\section*{Thermal tensile strain of relaxed germanium on silicon}

\subsection*{Problem}

A germanium film is grown on a silicon wafer in two temperature steps: a seed layer at a lower temperature, then the main layer at the growth temperature $T_f$. At $T_f$ the whole film is strain-free. The wafer is then cooled to room temperature $T_r<T_f$. Find the in-plane strain of the film at $T_r$, its sign, the accompanying stress, and the condition under which the wafer counts as thick. Evaluate the results for $T_f=650\,^{\circ}\mathrm{C}$.

\subsection*{Premises and conventions}

\begin{enumerate}
\item Film and wafer are cubic crystals with the same (001) orientation. Their lattice parameters in the free, unstressed state are $a_G(T)$ for germanium and $a_S(T)$ for silicon.
\item The linear expansion coefficients are the instantaneous ones,
\begin{equation}
\alpha_G(T)=\frac{1}{a_G}\frac{da_G}{dT},\qquad
\alpha_S(T)=\frac{1}{a_S}\frac{da_S}{dT}.
\label{eq:alpha}
\end{equation}
\item At $T_f$ the film has its free lattice parameter $a_G(T_f)$.
\item During cooling no dislocation glides, climbs, forms or disappears, and the film neither cracks nor detaches.
\item The wafer is so thick that the film does not deform it. Part (f) replaces this premise by a force and moment balance.
\item Strain is measured against the free germanium lattice at the same temperature. With $a_\parallel(T)$ the mean in-plane lattice parameter of the film,
\begin{equation}
\varepsilon(T)=\frac{a_\parallel(T)-a_G(T)}{a_G(T)} .
\label{eq:def}
\end{equation}
Positive strain and positive stress are tensile.
\item The film is uniform in its plane, and regions near the wafer edge are excluded.
\end{enumerate}

\subsection*{(a) In-plane lattice parameter after cooling [4 marks]}

Mark a stretch of the interface along an in-plane $[100]$ direction, long enough to cross many misfit dislocations. Let it contain $N_G$ unit cells of the film and $N_S$ unit cells of the wafer. The two numbers differ because the misfit dislocations end lattice planes at the interface. Both rows of cells span the same length, so at every temperature
\begin{equation}
N_G\,a_\parallel(T)=N_S\,a_S(T).
\label{eq:count}
\end{equation}
The right-hand side contains the free parameter $a_S$ because of premise 5.

At $T_f$ premise 3 gives $a_\parallel(T_f)=a_G(T_f)$, hence
\begin{equation}
\frac{N_S}{N_G}=\frac{a_G(T_f)}{a_S(T_f)} .
\label{eq:ratio}
\end{equation}
By premise 4 neither $N_G$ nor $N_S$ changes during cooling. The ratio \eqref{eq:ratio} therefore still holds at any lower temperature $T$, and \eqref{eq:count} becomes
\begin{equation}
a_\parallel(T)=a_G(T_f)\,\frac{a_S(T)}{a_S(T_f)} .
\label{eq:apar}
\end{equation}
The film starts from its own lattice parameter and then contracts in its plane by the same factor as silicon.

\subsection*{(b) Strain at room temperature [4 marks]}

Insert \eqref{eq:apar} at $T=T_r$ into \eqref{eq:def}:
\begin{equation}
1+\varepsilon(T_r)=\frac{a_G(T_f)}{a_G(T_r)}\;\frac{a_S(T_r)}{a_S(T_f)} .
\label{eq:fourlat}
\end{equation}
Integrating \eqref{eq:alpha} from $T_r$ to $T_f$ gives
\begin{equation}
\frac{a_G(T_f)}{a_G(T_r)}=\exp\!\int_{T_r}^{T_f}\!\alpha_G\,dT,\qquad
\frac{a_S(T_f)}{a_S(T_r)}=\exp\!\int_{T_r}^{T_f}\!\alpha_S\,dT .
\end{equation}
The second ratio enters \eqref{eq:fourlat} inverted, so its exponent is subtracted. With
\begin{equation}
J=\int_{T_r}^{T_f}\left[\alpha_G(T)-\alpha_S(T)\right]dT
\label{eq:J}
\end{equation}
the strain is
\begin{equation}
\varepsilon(T_r)=e^{J}-1 .
\label{eq:exact}
\end{equation}
The lattice mismatch $a_G/a_S-1$ at the growth temperature does not appear: the misfit dislocations have taken it up, and it is contained in the fixed ratio $N_S/N_G$.

\subsection*{(c) The integral formula and the sign [3 marks]}

Let $J>0$. Taylor's theorem with the Lagrange remainder states that $e^J=1+J+\tfrac12J^2e^{\xi}$ for some $\xi$ with $0<\xi<J$. Since $1<e^\xi<e^J$,
\begin{equation}
\frac{J^2}{2}<\varepsilon(T_r)-J<\frac{J^2}{2}\,e^{J}.
\label{eq:bound}
\end{equation}
For $J\ll1$ the difference is of second order, and
\begin{equation}
\boxed{\;\varepsilon(T_r)\simeq\int_{T_r}^{T_f}\left[\alpha_G(T)-\alpha_S(T)\right]dT\;}
\label{eq:main}
\end{equation}

The function $e^J-1$ has the sign of $J$. A sufficient condition for $J>0$ is $\alpha_G(T)>\alpha_S(T)$ throughout the interval from $T_r$ to $T_f$. Under this condition the film is in tension: free germanium would contract more than silicon, and the bond to the wafer prevents the additional contraction.

\subsection*{(d) Cooling path and starting state [4 marks]}

The derivation of \eqref{eq:exact} holds for any final temperature $T$ between $T_r$ and $T_f$:
\begin{equation}
1+\varepsilon(T)=\exp\!\int_{T}^{T_f}\!(\alpha_G-\alpha_S)\,dT' .
\end{equation}
Differentiation with respect to the lower limit gives
\begin{equation}
\frac{d\varepsilon}{dT}=-(1+\varepsilon)\left[\alpha_G(T)-\alpha_S(T)\right].
\label{eq:path}
\end{equation}
With $\alpha_G>\alpha_S$ the derivative is negative, so the tension grows steadily as the temperature falls. The cooling rate does not enter.

Differentiation of \eqref{eq:exact} with respect to the upper limit gives the sensitivity to the temperature at which the film was last strain-free:
\begin{equation}
\frac{\partial\varepsilon(T_r)}{\partial T_f}=(1+\varepsilon)\left[\alpha_G(T_f)-\alpha_S(T_f)\right].
\label{eq:sens}
\end{equation}
If dislocation motion keeps the film strain-free down to a temperature $T^*<T_f$ and then stops, premises 3 and 4 hold with $T^*$ in place of $T_f$. The integral then begins at $T_r$ and ends at $T^*$, and for $\alpha_G>\alpha_S$ the final tension is smaller.

If the film instead carries a residual strain $\varepsilon_f$ at $T_f$, then $a_\parallel(T_f)=(1+\varepsilon_f)\,a_G(T_f)$. The factor $1+\varepsilon_f$ multiplies the right-hand sides of \eqref{eq:ratio}, \eqref{eq:apar} and \eqref{eq:fourlat}, so that
\begin{equation}
1+\varepsilon(T_r)=(1+\varepsilon_f)\,e^{J},\qquad
\varepsilon(T_r)\simeq\varepsilon_f+J ,
\label{eq:resid}
\end{equation}
where the second form keeps first-order terms. A compressive residue, $\varepsilon_f<0$, reduces the final tension. The strain at $T_r$ vanishes for $\varepsilon_f=e^{-J}-1$.

\subsection*{(e) Out-of-plane strain and stress [4 marks]}

Thermal expansion of a cubic crystal is isotropic. The argument of parts (a) and (b) therefore gives the same strain along $[100]$ and $[010]$, with no shear between these axes:
\begin{equation}
\varepsilon_{xx}=\varepsilon_{yy}=\varepsilon .
\end{equation}
Let $C_{11}$ and $C_{12}$ be the elastic constants of germanium at $T_r$. Linear elasticity for cubic axes gives
\begin{align}
\sigma_{xx}&=C_{11}\varepsilon_{xx}+C_{12}(\varepsilon_{yy}+\varepsilon_{zz}),\\
\sigma_{zz}&=C_{11}\varepsilon_{zz}+C_{12}(\varepsilon_{xx}+\varepsilon_{yy}).
\end{align}
The upper surface of the film is free, so $\sigma_{zz}=0$ there. In a film that is uniform in its plane, mechanical equilibrium requires $d\sigma_{zz}/dz=0$, and $\sigma_{zz}$ vanishes through the whole thickness. Hence
\begin{equation}
\varepsilon_{zz}=-\frac{2C_{12}}{C_{11}}\,\varepsilon .
\label{eq:perp}
\end{equation}
Substitution into the expression for $\sigma_{xx}$ gives
\begin{equation}
\sigma_{xx}=\sigma_{yy}=M_G\,\varepsilon,\qquad
M_G=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}} .
\label{eq:stress}
\end{equation}
For positive $C_{11}$ and $C_{12}$, an in-plane tension is accompanied by a contraction along the surface normal.

\subsection*{(f) When the wafer counts as thick [6 marks]}

Premise 5 is now dropped. Let the wafer occupy $-h_S<z<0$ and the film $0<z<h_G$, with both thicknesses small compared with the wafer diameter. The wafer has the biaxial modulus $M_S$. Strains and deflections are small, and no external force or moment acts on the stack.

Relative to the free, flat wafer at $T_r$, the stack takes the in-plane strain
\begin{equation}
e(z)=e_0+\kappa z ,
\end{equation}
which combines a uniform strain with bending. To first order in the strains, the elastic strain is $e(z)$ in the wafer and $\varepsilon+e(z)$ in the film, where $\varepsilon$ is the thick-wafer result \eqref{eq:exact}. The force and the moment about $z=0$, each per unit width, must vanish:
\begin{align}
M_S\int_{-h_S}^{0}e\,dz+M_G\int_{0}^{h_G}(\varepsilon+e)\,dz&=0,\\
M_S\int_{-h_S}^{0}e\,z\,dz+M_G\int_{0}^{h_G}(\varepsilon+e)\,z\,dz&=0 .
\end{align}
Define $\eta=h_G/h_S$, $r=M_G/M_S$, $u=e_0/\varepsilon$ and $v=\kappa h_S/\varepsilon$. After integration and division by $M_Sh_S\varepsilon$ and $M_Sh_S^2\varepsilon$ respectively,
\begin{align}
(1+r\eta)\,u-\tfrac12(1-r\eta^2)\,v&=-r\eta,\label{eq:f1}\\
-\tfrac12(1-r\eta^2)\,u+\tfrac13(1+r\eta^3)\,v&=-\tfrac12r\eta^2 .\label{eq:f2}
\end{align}
At $\eta=0$ the right-hand sides vanish while the determinant is $\tfrac13-\tfrac14=\tfrac1{12}$, so $u=v=0$. For small $\eta$ set $u=u_1\eta$ and $v=v_1\eta$ and keep the terms linear in $\eta$:
\begin{equation}
u_1-\tfrac12v_1=-r,\qquad -\tfrac12u_1+\tfrac13v_1=0 .
\end{equation}
The second equation gives $u_1=\tfrac23v_1$. The first then reads $\tfrac16v_1=-r$, so $v_1=-6r$ and $u_1=-4r$.

The strain averaged over the film thickness is $\varepsilon(1+u+\tfrac12v\eta)$. The last term is of second order in $\eta$, hence
\begin{equation}
\bar\varepsilon=\varepsilon\left(1-4\,\frac{M_G h_G}{M_S h_S}\right)+O(\eta^2).
\label{eq:finite}
\end{equation}
The wafer counts as thick when $4M_Gh_G\ll M_Sh_S$, and in the limit $h_G/h_S\to0$ premise 5 is recovered. The bending coefficient is $\kappa=-6M_Gh_G\varepsilon/(M_Sh_S^2)$. Its negative sign for $\varepsilon>0$ means that the film side is shortened relative to the back, so the film side is concave.

The two curves start together at the thick-wafer limit and separate as the film thickens, with the first-order result falling below the full one. Plotted is the mean film strain $\bar\varepsilon/\varepsilon$ against $h_G/h_S$, once from \eqref{eq:f1} and \eqref{eq:f2} without expansion and once from \eqref{eq:finite} without the $O(\eta^2)$ term. The modulus ratio is held at $M_G/M_S=0.785$, which follows from the elastic constants of germanium and the assumed wafer modulus in part (g).

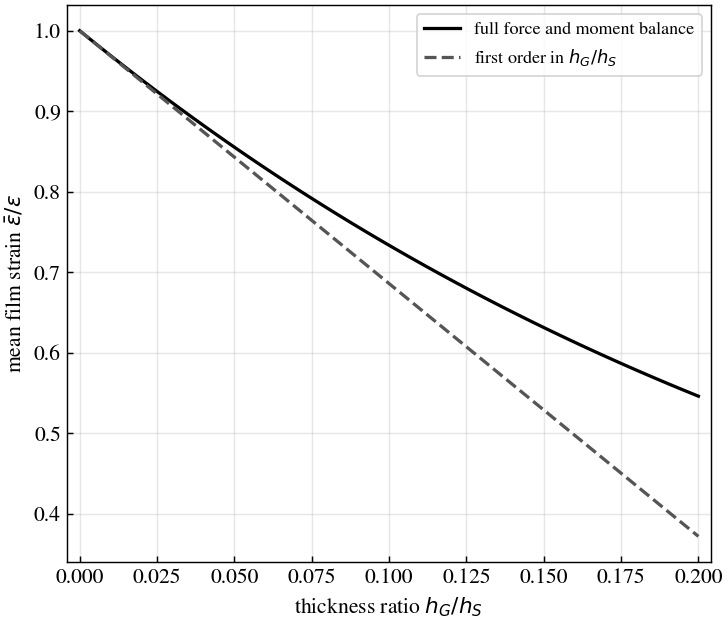

\subsection*{(g) Numerical illustration [5 marks]}

The growth temperature is $T_f=650\,^{\circ}\mathrm{C}=923.15\,\mathrm{K}$ and room temperature is $T_r=293\,\mathrm{K}$, so the cooling interval is $\Delta T=T_f-T_r=630.15\,\mathrm{K}$. Both expansion coefficients are modelled as linear in temperature,
\begin{equation}
\alpha_i(T)=A_i+B_i\,(T-T_r),\qquad i=G,S .
\end{equation}
The integral \eqref{eq:J} is then
\begin{equation}
J=(A_G-A_S)\,\Delta T+\tfrac12(B_G-B_S)\,\Delta T^2 .
\label{eq:Jlin}
\end{equation}
The inputs are listed below. The elastic constants, compiled without a stated temperature, are assumed to apply at $T_r$.

\begin{center}
\begin{tabular}{lll}
\hline
Quantity & Value & Origin\\
\hline
$A_G$ & $5.7$ ppm/K & compiled, 293 K, Kaye and Laby Online (NPL)\\
$A_S$ & $2.6$ ppm/K & assumed\\
$B_G$ & $0.003$ ppm/K$^2$ & assumed\\
$B_S$ & $0.0025$ ppm/K$^2$ & assumed\\
$C_{11}$ & $129$ GPa & compiled, R{\aa}sander 2015\\
$C_{12}$ & $48$ GPa & compiled, R{\aa}sander 2015\\
$M_S$ & $180$ GPa & assumed\\
$h_G$ & $1000$ nm & given\\
$h_S$ & $0.725$ mm & given\\
\hline
\end{tabular}
\end{center}

Because $A_G>A_S$ and $B_G>B_S$, the difference $\alpha_G-\alpha_S$ is positive over the whole interval, and part (c) predicts tension.

\emph{Strain.} The two terms of \eqref{eq:Jlin} are $1953$ ppm and $99.3$ ppm. Together they give
\begin{equation}
J=0.2053\,\%,\qquad
\varepsilon(T_r)=e^J-1=0.2055\,\% .
\end{equation}
The integral formula \eqref{eq:main} differs from \eqref{eq:exact} by $2.11$ ppm of strain, within the bounds \eqref{eq:bound}.

\emph{Sensitivity.} From \eqref{eq:sens}, each kelvin added to $T_f$ raises the final strain at the rate $3.42$ ppm/K.

\emph{Normal strain and stress.} Equations \eqref{eq:perp} and \eqref{eq:stress} give
\begin{equation}
\varepsilon_{zz}=-0.153\,\%,\qquad
M_G=141.3\ \mathrm{GPa},\qquad
\sigma_{xx}=290\ \mathrm{MPa}.
\end{equation}

\emph{Wafer thickness.} The relative reduction in \eqref{eq:finite} is $4M_Gh_G/(M_Sh_S)=0.433\,\%$, which lowers the mean film strain to $0.2046\,\%$.

These values belong to the model with the assumed parameters in the table. Its room-temperature in-plane strain is tensile, $\varepsilon(T_r)=+0.205\,\%$ in the thick-wafer limit.